Pockels shift of a silicon nitride strip loaded on lithium niobate

Problem

A silicon nitride strip on a lithium niobate film guides one nondegenerate forward mode at a vacuum wavelength λ = 1550 nm. We model all media as lossless, nonmagnetic, isotropic and nondispersive. A uniform static field F = 2 × 10⁶ V/m acts in the film.

Assumed model parameters:
• film index n_f = 2.2
• scalar Pockels coefficient of the film r = 0.03 nm/V, with r = 0 elsewhere
• group index of the mode n_g = 2.25
• fraction of the mode's electric energy in the film Γ = 0.7

The sign convention is Δ(1/n²) = rF. Find the change of effective index Δn_eff at fixed frequency, and the length L_π that gives a phase change of magnitude π.

Solution

1. Change of propagation constant

Let the fields vary as exp[i(βz − ωt)]. Primes mark the mode with the static field on, at the same ω. Maxwell's equations give

∇·(E* × H′ + E′ × H*) = iωε₀ Δ(n²) E*·E′.

Integrate over the cross-section. The guided fields vanish far away, so the transverse part drops out and ∂/∂z becomes i(β′ − β). To first order E′ and H′ may then be replaced by E and H:

4P Δβ = ωε₀ ∫Δ(n²)|E|² dA,

where P = ½ Re ∫(E × H*)_z dA is the guided power.

2. Where the group index enters

By Poynting's theorem, the electric and magnetic energies per length of this lossless mode are equal. The total is therefore U = ½ε₀ ∫n²|E|² dA. Energy travels at the group velocity, so P = cU/n_g, with n_g = c dβ/dω. Insert this and use Δn_eff = cΔβ/ω:

Δn_eff = (n_g/2) ∫Δ(n²)|E|² dA / ∫n²|E|² dA.

3. Pockels effect

To first order, Δ(1/n²) = rF means Δ(n²) = −n⁴rF. Hence

Δn_eff = −(n_g/2) ∫n⁴rF|E|² dA / ∫n²|E|² dA.

Here r, F and n_f are uniform in the film, and r vanishes elsewhere. With Γ = ∫_film n²|E|² dA / ∫n²|E|² dA this becomes

Δn_eff = −½ n_g n_f² r F Γ.

At fixed n_f, r, F and Γ, the shift is proportional to n_g: a slower mode shifts more. For a plane wave filling the film medium, n_g = n_f and Γ = 1, which returns the bulk result −½n_f³rF.

4. Numbers

The product of coefficient and field is dimensionless:

rF = (0.03 nm/V)(2 × 10⁶ V/m) = 6.00 × 10⁻⁵.

The index change is

Δn_eff = −½ × 2.25 × 2.2² × (6.00 × 10⁻⁵) × 0.7 = −2.29 × 10⁻⁴.

The bulk formula gives −3.19 × 10⁻⁴. The ratio of guided to bulk shift is Γn_g/n_f = 0.716: the larger group index offsets part of the loss from incomplete overlap.

The phase change over a length L is 2πΔn_eff L/λ. Setting its magnitude to π gives

L_π = λ/(2|Δn_eff|) = (1550 nm)/(2 × 2.29 × 10⁻⁴) = 3.39 mm.

The guided mode needs a longer L_π than the bulk formula predicts, by the same factor n_f/(Γn_g) = 1.40 at every field. Both lengths are plotted against F for λ = 1550 nm, n_f = 2.2 and r = 0.03 nm/V, with n_g = 2.25 and Γ = 0.7 for the guided mode. Each falls as 1/F, so doubling the field halves the length.

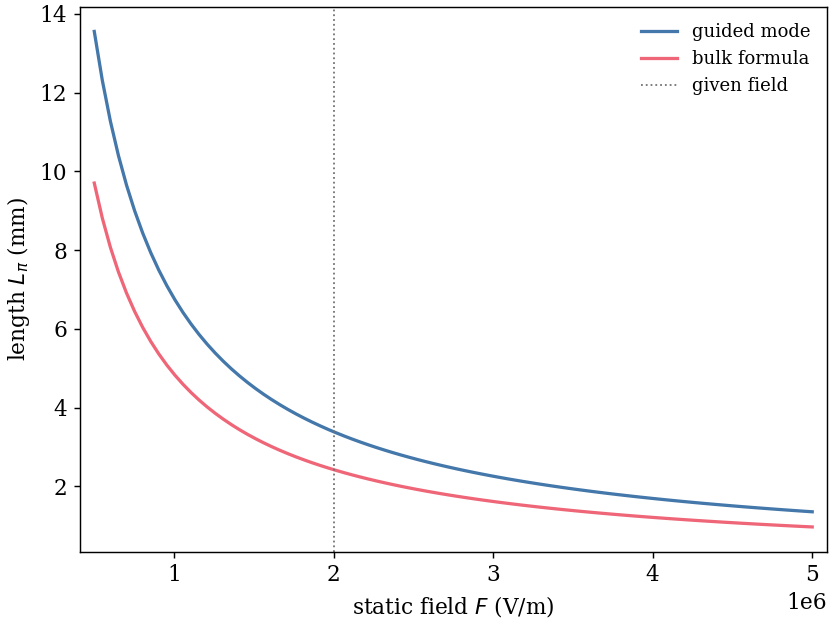

Answer for the model: Δn_eff = −2.29 × 10⁻⁴ and L_π = 3.39 mm.